# Reading orbital occupations from a charge diagram

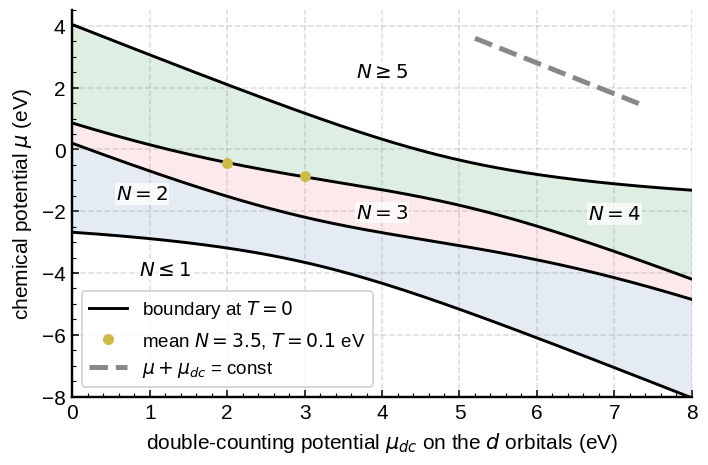

The diagram belongs to a model of three orbitals in a row, $d$–$p$–$d$, diagonalized exactly. The $d$ levels lie at $0$ and the ligand level $p$ at $-2$ eV. Neighbours are coupled by a hopping amplitude of 1 eV, and two electrons on the same $d$ orbital repel with $U=4$ eV. The double-counting potential $\mu_{dc}$ lowers both $d$ levels and leaves $p$ alone. The shaded regions show how many electrons $N$ the cluster holds at zero temperature. Where those electrons sit is not drawn, but the slopes of the black lines contain it.

Let $E_N$ be the lowest energy with $N$ electrons, not counting the term $-\mu N$. The regions $N$ and $N+1$ meet where adding an electron costs nothing:

$$
\mu = E_{N+1}-E_N .
$$

Since $\mu_{dc}$ enters the Hamiltonian as $-\mu_{dc}\hat N_d$, the Hellmann–Feynman theorem gives $dE_N/d\mu_{dc}=-N_d(N)$, where $N_d(N)$ is the number of electrons on the two $d$ orbitals together. Hence

$$
-\frac{d\mu}{d\mu_{dc}}\bigg|_{\text{boundary}} = N_d(N+1)-N_d(N).
$$

**The steepness of a boundary is the part of the added electron that ends up on the $d$ orbitals.** It is a net amount, including any rearrangement of the electrons already present. A boundary parallel to the grey dashed line takes up a whole $d$ electron; a horizontal one takes up none. Follow the uppermost boundary from left to right, and you see the fifth electron change from a $d$ electron into mostly a ligand electron.

## From differences to a count

Slopes give differences, so a count needs one known occupation. At $\mu_{dc}=4$ eV symmetry supplies it. The first electron on a $d$ orbital then has energy $-4$ eV and the second $0$. Their mean, $-2$ eV, coincides with the ligand level. The chain is now symmetric between electrons and holes, and with three electrons each orbital holds one on average: $N_d(3)=2$.

Now add the fourth electron. On the boundary between the pink and green regions, take the points at $\mu_{dc}=3$ and $5$ eV; the right-hand yellow dot lies close to the first. The line falls from about $-0.9$ to $-1.8$ eV, so

$$
N_d(4)\approx 2+\frac{0.9}{2}=2.45 .
$$

The ligand receives the other 0.55 and holds about 1.55 electrons. This fits the energies: another electron costs $-2$ eV on the ligand but $0$ on a singly occupied $d$ orbital, while hopping spreads it over both.

The ligand now has room for only 0.45 more. At least 0.55 of the fifth electron must therefore go to the $d$ orbitals, and the uppermost boundary must be steeper here than the one just used. Measure its fall between the same two abscissae, halve it, and add the result to 2.45.

Your total can be tested without the diagram. Five electrons leave a single hole, which moves between the ligand and the symmetric combination of the $d$ orbitals. At $\mu_{dc}=4$ eV these two positions differ by 2 eV in energy, with the $d$ position lower, and are coupled by $\sqrt2$ eV. The hole's weight on $d$ is

$$
\frac12\left(1+\frac{2}{\sqrt{2^2+4\cdot 2}}\right)=0.79,
$$

so $N_d(5)=4-0.79=3.21$. Two slopes read with a ruler should come close to this.

## What the yellow dots add

The dots come from a calculation at $T=0.1$ eV (with $k_B=1$) in which $\mu$ is adjusted to keep the mean electron number at 3.5. Such a mean requires mainly three- and four-electron states in nearly equal proportion, which holds $\mu$ near their boundary. The step from one dot to the next is therefore also an estimate of the $d$ share of the fourth electron. If every orbital felt $\mu_{dc}$, that step would run parallel to the dashed line, and the chemical potential would cancel the change completely. Here the ligand takes part of the added electron, and the cancellation is incomplete by about that part.